Dear colleague,

A cell-removal simulation of your XeF₂ release etch gives a release time that depends on how the mask is turned on the grid, and refining the grid does not remove this dependence. I derive it here as a worked problem.

## The problem

Take a sacrificial Si layer under a cap that the gas does not attack, seen in plan view and treated as two-dimensional. To model the isotropic etch, let every Si edge recede along its normal at one constant speed, for which I assume $F$ = 25 nm/s. All numbers below belong to this model.

The simulation divides the plane into square cells of side $h$, with centres at $\mathbf x=h(i,j)$ for integers $i,j$. Cells whose centres lie in the open region, its boundary included, count as removed at $t=0$. Every other cell is removed a time $h/F$ after the first of its neighbours. The neighbours are either the 4 cells that share an edge with it or the 8 that share an edge or a corner, and the delay is the same for all of them.

The Si under a long straight beam is a strip of width $w$ = 45 µm, open on both sides, with a cell centre on its centre line. A separate, parallel strip of width $w_a$ = 60 µm, also open on both sides, is an anchor that has to survive. The edges have the unit normal $\mathbf n=(n_x,n_y)=(\cos\theta,\sin\theta)$ in the axes of the grid.

1. Find the speed of a straight simulated front for any $\theta$.
2. Find the release time of the beam for $\theta=0$, $\pi/6$ and $\pi/4$, on grids with $h_1$ = 2 µm and $h_2$ = 0.2 µm, and for $h\to0$.
3. What happens to the beam and the anchor if you time the isotropic etch by the finer simulation at $\theta=\pi/4$?
4. What outline grows from a single open cell?
5. Can a recalibration of the rate remove the error?

## 1. Speed of a straight front

Let the open region be the half-plane $\mathbf n\cdot\mathbf x\le0$, so that $\mathbf n$ points into the Si. Removals take place at the times $kh/F$, with $k$ a whole number, and I call each of these a step. The neighbours of $\mathbf x$ lie at $\mathbf x-h\mathbf e$. With 4 neighbours, $\mathbf e$ runs over $(\pm1,0)$ and $(0,\pm1)$; with 8, it also takes the four values $(\pm1,\pm1)$. Define the largest projection of these vectors on the normal,

$$g=\max_{\mathbf e}\ \mathbf n\cdot\mathbf e .$$

I claim that after $k$ steps the removed cells are those with

$$\mathbf n\cdot\mathbf x\le khg. \tag{1}$$

For $k=0$ this is the initial condition. Suppose it holds for $k$. A remaining cell goes in the next step if and only if one of its neighbours satisfies (1), that is, if $\mathbf n\cdot\mathbf x\le khg+h\,\mathbf n\cdot\mathbf e$ for some $\mathbf e$. The most favourable $\mathbf e$ makes the right side $(k+1)hg$, which completes the induction.

The line that separates removed from remaining cell centres thus advances by $hg$ in each interval $h/F$. Its speed is $V=Fg$, and $h$ has cancelled. Among the four axial vectors the largest projection is the larger of $|n_x|$ and $|n_y|$. The diagonal vector whose signs match those of $\mathbf n$ gives $|n_x|+|n_y|$, which is at least as large. Hence

$$V_4=F\max(|n_x|,|n_y|),\qquad V_8=F\,(|n_x|+|n_y|). \tag{2}$$

By the symmetry of the square grid it is enough to consider $0\le\theta\le\pi/4$. There $g_4=\cos\theta$ falls from 1 to $1/\sqrt2$, while $g_8=\cos\theta+\sin\theta$ rises from 1 to $\sqrt2$. Both rules give $F$ along a grid axis. Along a diagonal the 4-neighbour front is too slow by 29.3 %, and the 8-neighbour front is too fast by 41.4 %.

## 2. Release time of the beam

In the isotropic model the two edges meet on the centre line at

$$t_0=\frac{w}{2F}=\frac{45\ \mu\text{m}}{2\times25\ \text{nm/s}}=900\ \text{s}.$$

In the simulation, a cell has a neighbour in the union of two removed regions if and only if it has a neighbour in one of them. The two fronts therefore advance independently, each according to (1). With the origin at a cell centre on the centre line, the cells left after $k$ steps have $|\mathbf n\cdot\mathbf x|<w/2-khg$. The strip is gone once the right side is no longer positive, so the simulated release time is

$$t_h=\frac hF\left\lceil\frac{w}{2hg}\right\rceil , \tag{3}$$

where the brackets mean rounding up to a whole number. Rounding up adds less than one step, which gives

$$t_h-t_0=t_0\left(\frac1g-1\right)+\delta,\qquad 0\le\delta<\frac hF. \tag{4}$$

The rounding delay $\delta$ is below 80 s on the coarse grid and below 8.0 s on the fine one, and it vanishes as $h\to0$. The first term, the directional error, does not contain $h$.

For example, take 8 neighbours, $\theta=\pi/4$ and the fine grid. Then

$$\frac{w}{2h_2g_8}=\frac{45\ \mu\text{m}}{2\times0.2\ \mu\text{m}\times\sqrt2}=79.55,$$

so the release takes 80 steps of 8.0 s, or 640 s. The other cases follow from (2) and (3) in the same way.

| $\theta$ | Neighbours | $V$ (nm/s) | $t_h$ for $h_1$ (s) | $t_h$ for $h_2$ (s) | Limit $t_0/g$ (s) |
|---|---|---|---|---|---|
| $0$ | 4 or 8 | 25 | 960.0 | 904.0 | 900.0 |
| $\pi/6$ | 4 | 21.7 | 1040.0 | 1040.0 | 1039.2 |
| $\pi/6$ | 8 | 34.2 | 720.0 | 664.0 | 658.8 |
| $\pi/4$ | 4 | 17.7 | 1280.0 | 1280.0 | 1272.8 |
| $\pi/4$ | 8 | 35.4 | 640.0 | 640.0 | 636.4 |

At $\theta=\pi/4$ the two grids agree with each other under either rule, yet both miss $t_0$. At $\theta=\pi/6$ with 8 neighbours, refinement takes the result farther from $t_0$, because the larger rounding delay of the coarse grid offsets more of the directional error.

The angle $\theta$ runs from $0$ to $\pi/4$ in the plot, which shows the release time (3) for $w$ = 45 µm and $F$ = 25 nm/s on the grids with $h_1$ = 2 µm and $h_2$ = 0.2 µm. As the beam turns, the time rises with 4 neighbours and falls with 8, in jumps of $h/F$. The finer grid makes the jumps smaller, but its curves still move away from the isotropic value $t_0$ = 900 s.

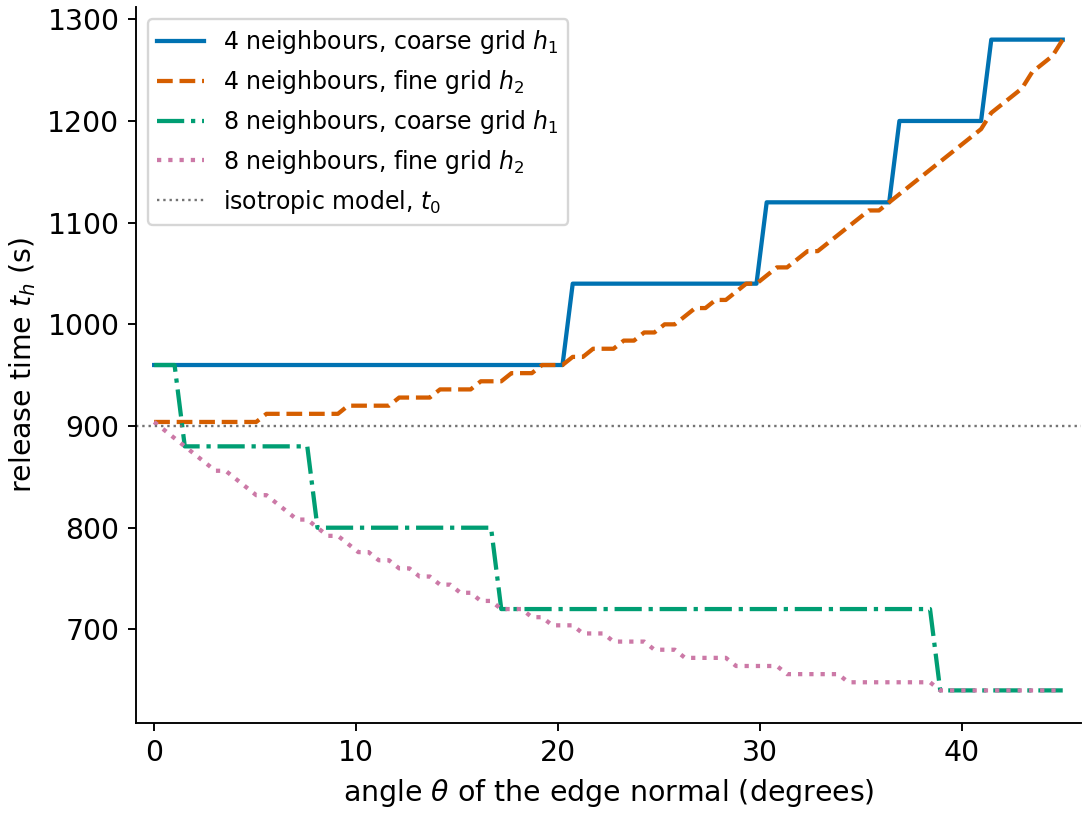

## 3. Timing the etch by the simulation

Suppose you stop at the 8-neighbour time, $t$ = 640 s. In the isotropic model each edge has then receded by $Ft$ = 16 µm. A strip of Si of width $w-2Ft$ = 13 µm remains, and the beam is not released.

Suppose instead that you stop at the 4-neighbour time, $t$ = 1280.0 s, which is $k$ = 160 steps. The simulation shows the beam free and the anchor still standing, with a width $w_a-2kh_2g_4$ = 14.7 µm. In the isotropic model, however, the anchor is consumed at $w_a/(2F)$ = 1200.0 s, which is 80 s before you stop.

## 4. Outline around a single open cell

Put the open cell at the origin. A cell is removed at the step whose number equals the length of the shortest chain of neighbours joining it to the origin. With 4 neighbours each link changes one index by one, so cell $(i,j)$ needs $|i|+|j|$ steps. With 8 neighbours both indices can change at once, and it needs $\max(|i|,|j|)$ steps. As $h\to0$ at fixed $t$, the etched regions become

$$|x|+|y|\le Ft\quad\text{(4 neighbours)},\qquad \max(|x|,|y|)\le Ft\quad\text{(8 neighbours)}.$$

The isotropic model gives a circle of radius $Ft$. The first region is a square inscribed in that circle, with its corners on the grid axes; the second is a square circumscribed about it, with its sides parallel to the axes. Their areas are $2(Ft)^2$ and $4(Ft)^2$, or 0.637 and 1.27 times that of the circle. The sides of the inscribed square have diagonal normals and lie at a distance $Ft/\sqrt2$ from the origin, in agreement with (2).

## 5. Recalibration

Replace $F$ in the delay by $sF$, with a positive constant $s$. The relative rate error becomes $sg-1$. Its largest magnitude over all directions is least when the errors at the two extremes of $g$ are equal and opposite, $sg_{\max}-1=1-sg_{\min}$, since changing $s$ from there enlarges one of them. Thus $s=2/(g_{\min}+g_{\max})$, and you would enter $sF$ = 29.3 nm/s with 4 neighbours or 20.7 nm/s with 8. Both rules have $g_{\max}/g_{\min}=\sqrt2$, so both leave the same worst rate error,

$$\frac{g_{\max}-g_{\min}}{g_{\max}+g_{\min}}=\frac{\sqrt2-1}{\sqrt2+1}=3-2\sqrt2 ,$$

which is 17.2 % on any grid.

To expose this error in your own runs, turn the mask on the grid. By (4), refining the grid changes the release time by less than the coarser grid's $h/F$. Turning the beam from $\theta=0$ to $\pi/4$ multiplies it, in the limit $h\to0$, by $\sqrt2$ with 4 neighbours and by $1/\sqrt2$ with 8, while the release time of the isotropic model stays at $t_0$.